# False temperature window from compensating losses

**Statement.** One growth cycle consists of a precursor exposure of duration $t_e$, a purge of duration $t_p$ and a complete reduction step. Let the growth per cycle (GPC) be

$$
\mathrm{GPC}(T)=G\,\bigl(1-e^{-x}\bigr)\,e^{-y},\qquad
x=A_r t_e\,e^{-E_r/k_BT},\qquad y=A_d t_p\,e^{-E_d/k_BT},
$$

with $G$, $A_r$, $A_d$, $E_r$, $E_d$ positive and independent of the absolute temperature $T$. Then GPC is stationary in temperature where

$$
E_r\,\varphi(x)=E_d\,y,\qquad \varphi(x)=\frac{x}{e^{x}-1}.
$$

There is at most one such temperature, and it is a maximum of GPC. The value of GPC there is below $G$, and a suitable choice of $t_e$ and $t_p$ gives it any level between 0 and $G$. A locally flat GPC therefore does not prove saturation.

**Conventions.** $G$ is the growth per cycle when every reactive site is filled and nothing desorbs. The exponent $x$ measures the reaction during the exposure, and $y$ measures the desorption during the purge. Energies are per molecule, and $\ln$ is the natural logarithm. The precursor pressure is fixed and contained in $A_r$.

## Problem 1. The growth per cycle

Each cycle starts with the same number of empty reactive sites. During the exposure an empty site is filled at the rate $k_r$. During the purge a filled site loses its copper-bearing species at the rate $k_d$. Desorption during the exposure is left out. The reduction step then fixes the copper of every surviving species. Show that $\mathrm{GPC}=G(1-e^{-x})e^{-y}$ with $x=k_rt_e$ and $y=k_dt_p$.

**Solution.** Let $\theta$ be the filled fraction of the sites. In the exposure

$$
\frac{d\theta}{dt}=k_r(1-\theta),\qquad \theta(0)=0 .
$$

The empty fraction $1-\theta$ decays as $e^{-k_rt}$, so the exposure ends with $\theta=1-e^{-x}$.

In the purge no site is refilled, and $d\theta/dt=-k_d\theta$. This multiplies the coverage by $e^{-y}$. The surviving coverage is $(1-e^{-x})e^{-y}$. Since full surviving coverage deposits $G$, and the deposit is proportional to the surviving coverage, the stated product follows. The Arrhenius forms $k_r=A_re^{-E_r/k_BT}$ and $k_d=A_de^{-E_d/k_BT}$ give the exponents of the opening statement.

The two factors describe different losses. The fraction $e^{-x}$ of the sites is never filled, and the fraction $1-e^{-y}$ of the filled sites is emptied again.

## Problem 2. The stationarity condition

Show that, at fixed times and pressure,

$$
\frac{d\ln\mathrm{GPC}}{dT}=\frac{E_r\varphi(x)-E_d\,y}{k_BT^2}.
$$

**Solution.** The logarithm separates the losses:

$$
\ln\mathrm{GPC}=\ln G+\ln(1-e^{-x})-y .
$$

The Arrhenius forms give

$$
\frac{dx}{dT}=\frac{E_r}{k_BT^2}\,x,\qquad \frac{dy}{dT}=\frac{E_d}{k_BT^2}\,y .
$$

The derivative of $\ln(1-e^{-x})$ with respect to $x$ is $e^{-x}/(1-e^{-x})=1/(e^x-1)$. The chain rule then gives

$$
\frac{d\ln\mathrm{GPC}}{dT}=\frac{1}{e^x-1}\,\frac{E_rx}{k_BT^2}-\frac{E_dy}{k_BT^2},
$$

which is the claim. The slope vanishes where $E_r\varphi(x)=E_dy$.

Both terms in the numerator are positive. A zero slope at finite $T$ is therefore a cancellation: faster reaction adds as much copper per kelvin as faster desorption removes.

## Problem 3. One stationary point, and a maximum

Show that $\varphi$ decreases from 1 to 0 as $x$ runs from 0 to infinity. Deduce that GPC has at most one stationary temperature $T^*$, that it is a maximum, and that a longer exposure at fixed purge lowers $T^*$.

**Solution.** Differentiation of $\varphi$ gives

$$
x\,\varphi'(x)=\varphi(x)\,\bigl[1-x-\varphi(x)\bigr].
$$

The bracket is negative for $x>0$. To see this, write

$$
x+\varphi(x)=\frac{x\,e^x}{e^x-1}=\frac{x}{1-e^{-x}} .
$$

Since $1-e^{-x}<x$, this ratio is larger than 1. Thus $\varphi$ decreases. Its limits are 1 for $x\to0$, because $e^x-1$ is then $x$ to leading order, and 0 for $x\to\infty$.

Now consider $H(T)=E_r\varphi(x)-E_dy$, which has the sign of the slope. As $T$ rises, $x$ and $y$ both rise, so $\varphi(x)$ falls and $H$ falls strictly. For $T\to0$ both exponents vanish and $H\to E_r>0$. For $T\to\infty$ they tend to $A_rt_e$ and $A_dt_p$. Two cases remain:

- If $E_r\varphi(A_rt_e)<E_dA_dt_p$, then $H$ changes sign once, from positive to negative. GPC rises up to $T^*$ and falls beyond it.
- Otherwise $H$ stays positive at every finite temperature, and GPC has no stationary point.

A longer exposure raises $x$ at every temperature and leaves $y$ unchanged. It lowers $H$ everywhere, so the zero of $H$ moves to a lower temperature. The position of the flat region thus depends on the chosen times.

## Problem 4. Flatness says nothing about the level

Choose any temperature $T$ and any level $\lambda$ with $0<\lambda<1$. Show that there is one pair of times $t_e,t_p$ for which GPC is stationary at $T$ and equals $\lambda G$ there.

**Solution.** Put $r=E_r/E_d$. Stationarity requires $y=r\varphi(x)$, so the level at the stationary point is

$$
h(x)=\bigl(1-e^{-x}\bigr)\,e^{-r\varphi(x)} .
$$

Its logarithmic derivative, with $\varphi'$ from Problem 3, is

$$
\frac{h'(x)}{h(x)}=\frac{\varphi(x)}{x}\,\Bigl\{1+r\,\bigl[x+\varphi(x)-1\bigr]\Bigr\}>0 .
$$

For $x\to0$ the first factor of $h$ vanishes while the second stays bounded, so $h\to0$. For $x\to\infty$ both factors tend to 1. The continuous, increasing function $h$ therefore takes the value $\lambda$ at one $x$. The times follow as

$$
t_e=\frac{x}{k_r(T)},\qquad t_p=\frac{E_r\,\varphi(x)}{E_d\,k_d(T)} .
$$

This proves the last part of the opening statement. A stationary GPC is compatible with every degree of incomplete growth.

## Problem 5. The width of the false window

Find the curvature of $\ln\mathrm{GPC}$ at $T^*$. Deduce, to leading order in a small tolerance $\delta$, the full width $W$ of the temperature interval in which GPC lies within a fraction $\delta$ of its maximum.

**Solution.** The slope is $H/(k_BT^2)$. At $T^*$ the function $H$ vanishes, so the second derivative of $\ln\mathrm{GPC}$ is $H'(T^*)/(k_BT^{*2})$. With the derivatives of $x$, $y$ and $\varphi$,

$$
H'(T)=\frac{E_r^2\,x\varphi'(x)-E_d^2\,y}{k_BT^2}.
$$

Insert $x\varphi'=\varphi(1-x-\varphi)$ and, at $T^*$, $E_dy=E_r\varphi$:

$$
\left.\frac{d^2\ln\mathrm{GPC}}{dT^2}\right|_{T^*}=-\frac{C}{(k_BT^{*2})^2},\qquad
C=E_r\varphi\,\bigl[E_d+E_r(x+\varphi-1)\bigr],
$$

with $x$ and $\varphi$ taken at $T^*$. To second order in $T-T^*$,

$$
\ln\frac{\mathrm{GPC}}{\mathrm{GPC}^*}=-\frac{C\,(T-T^*)^2}{2\,(k_BT^{*2})^2}.
$$

To leading order a fractional drop $\delta$ lowers the logarithm by $\delta$. The two edges then lie symmetrically about $T^*$, and

$$
W=2k_BT^{*2}\sqrt{\frac{2\delta}{C}} .
$$

## Problem 6. Unmasking the cancellation with the two times

Define the sensitivities $S_e=\partial\ln\mathrm{GPC}/\partial\ln t_e$ and $S_p=\partial\ln\mathrm{GPC}/\partial\ln t_p$ at fixed temperature. Relate them to the temperature slope. Then show how $G$ follows from three growth readings: one with the times $(t_e,t_p)$, one with $(2t_e,t_p)$ and one with $(t_e,2t_p)$.

**Solution.** Since $x$ is proportional to $t_e$ and $y$ to $t_p$,

$$
S_e=\frac{x}{e^x-1}=\varphi(x),\qquad S_p=-y .
$$

Problem 2 becomes

$$
\frac{d\ln\mathrm{GPC}}{dT}=\frac{E_rS_e+E_dS_p}{k_BT^2}.
$$

In a saturated process with little desorption, $S_e$ and $S_p$ are each close to zero. In a false window their weighted sum vanishes while each differs from zero. Varying one time at a fixed temperature separates the two cases.

For the finite changes, let $R_e$ be the ratio of the second reading to the first, and $R_p$ the ratio of the third to the first:

$$
R_e=\frac{1-e^{-2x}}{1-e^{-x}}=1+e^{-x},\qquad R_p=e^{-y}.
$$

Hence $1-e^{-x}=2-R_e$, and the first reading gives

$$
G=\frac{\mathrm{GPC}}{(2-R_e)\,R_p}.
$$

Within the premises of Problem 1, three readings at one temperature recover the saturated growth without knowledge of the activation energies.

## Problem 7. A copper seed layer near the desorption limit

A model copper seed layer is grown from a volatile copper amidinate with an exposure of 2 s and a purge of 20 s. The assumed parameters are:

- reaction energy $E_r$ = 0.3 eV and desorption energy $E_d$ = 1.3 eV,
- rates $k_r$ = 0.75 $\mathrm{s^{-1}}$ and $k_d$ = 0.004 $\mathrm{s^{-1}}$ at the reference temperature $T_0$ = 450 K,
- saturated growth $G$ = 0.05 nm per cycle.

The results below belong to this model, not to a particular amidinate. The desorption limit $T_d$ is defined by $y=1$.

(a) Find $T_d$, $T^*$ and the growth at $T^*$.
(b) Find the interval in which GPC stays within 5 % of its maximum, and tabulate GPC at three temperatures inside it.
(c) Apply the test of Problem 6 at $T^*$.
(d) Find how the maximum changes when desorption during the exposure is restored.

**Solution.** (a) At $T_0$ the exponents are $x_0=k_rt_e$ = 1.50 and $y_0=k_dt_p$ = 0.0800. At another temperature

$$
x=x_0\exp\!\left[\frac{E_r}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],\qquad
y=y_0\exp\!\left[\frac{E_d}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].
$$

Setting $y=1$ gives

$$
\frac1{T_d}=\frac1{T_0}-\frac{k_B}{E_d}\ln\frac1{y_0},
$$

so $T_d$ = 487 K. The root of $E_r\varphi(x)=E_dy$ is $T^*$ = 452.4 K, which lies 34.3 K below the desorption limit.

At $T^*$ the exponents are $x$ = 1.56 and $y$ = 0.0956. The growth is 0.0359 nm per cycle, or 71.8 % of $G$. The reaction term alone would raise GPC by 0.705 % per kelvin, and the desorption term lowers it by the same amount.

(b) GPC rises below $T^*$ and falls above it, so one edge lies on each side. Solving $\mathrm{GPC}=(1-\delta)\,\mathrm{GPC}^*$ numerically gives the edges 438.4 K and 463.9 K, a width of 25.5 K. The leading-order formula of Problem 5 gives 25.1 K.

| $T$ (K) | filled fraction $1-e^{-x}$ | surviving fraction $e^{-y}$ | GPC (nm per cycle) |
|---|---|---|---|
| 440 | 0.716 | 0.963 | 0.0345 |
| 450 | 0.777 | 0.923 | 0.0359 |
| 460 | 0.830 | 0.847 | 0.0352 |

The filled fraction rises down the table while the surviving fraction falls. Their product stays within the tolerance at all three temperatures, although the growth is not saturated at any of them.

The growth curve has a rounded maximum at $T^*$, well below the saturated level 1, while the filled fraction is still rising and the surviving fraction is already falling. The two fractions and their product $\mathrm{GPC}/G$ are plotted against temperature for an exposure of 2 s and a purge of 20 s, with the energies and reference rates of the model held fixed.

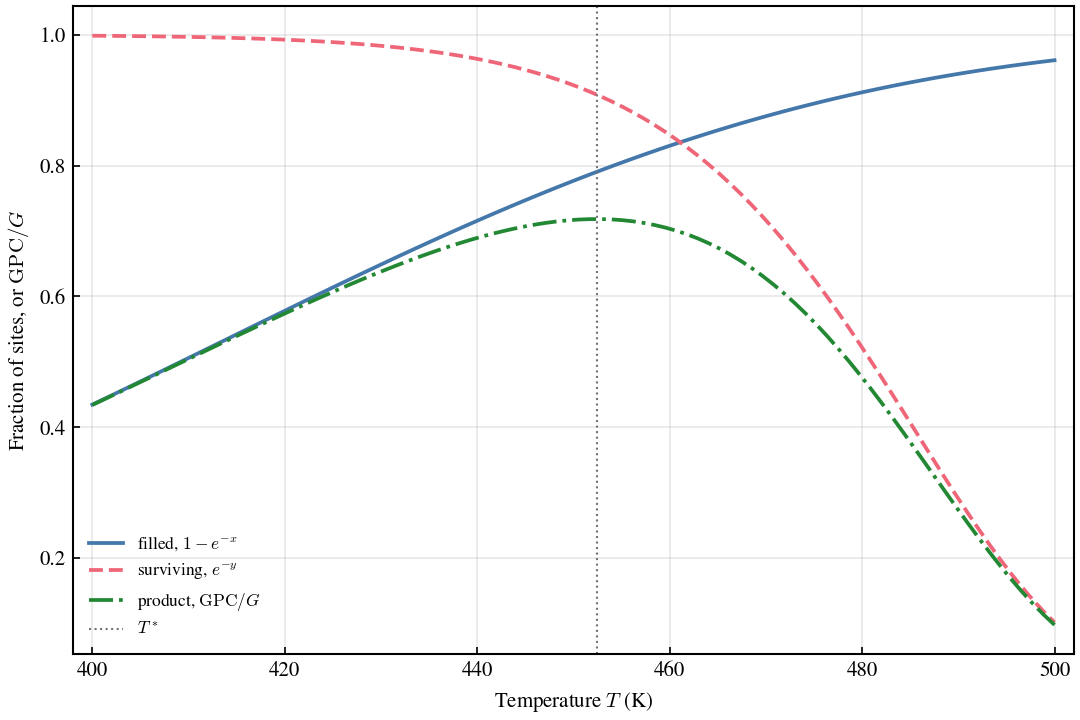

(c) At $T^*$, doubling the exposure changes the growth from 0.0359 to 0.0434 nm per cycle, so $R_e$ = 1.21. Doubling the purge instead changes it to 0.0326 nm per cycle, so $R_p$ = 0.909. Both ratios differ from 1, which exposes the false window. The formula of Problem 6 returns $G$ = 0.0500 nm per cycle.

The doubled exposure also moves the maximum itself, from 452.4 K to 442.9 K, in the direction found in Problem 3.

(d) With desorption active during the exposure, the coverage obeys

$$
\frac{d\theta}{dt}=k_r(1-\theta)-k_d\theta,\qquad \theta(0)=0 .
$$

Put $z=k_dt_e$. The solution at $t_e$, followed by the purge, gives

$$
\mathrm{GPC}=G\,\frac{x}{x+z}\,\Bigl[1-e^{-(x+z)}\Bigr]e^{-y}.
$$

Numerical maximisation puts the peak at 452.0 K with 0.0358 nm per cycle, against 452.4 K and 0.0359 nm per cycle without this extra loss. The maximum below saturation remains: in this model the flat region of the copper seed growth comes from incomplete reaction balanced by desorption.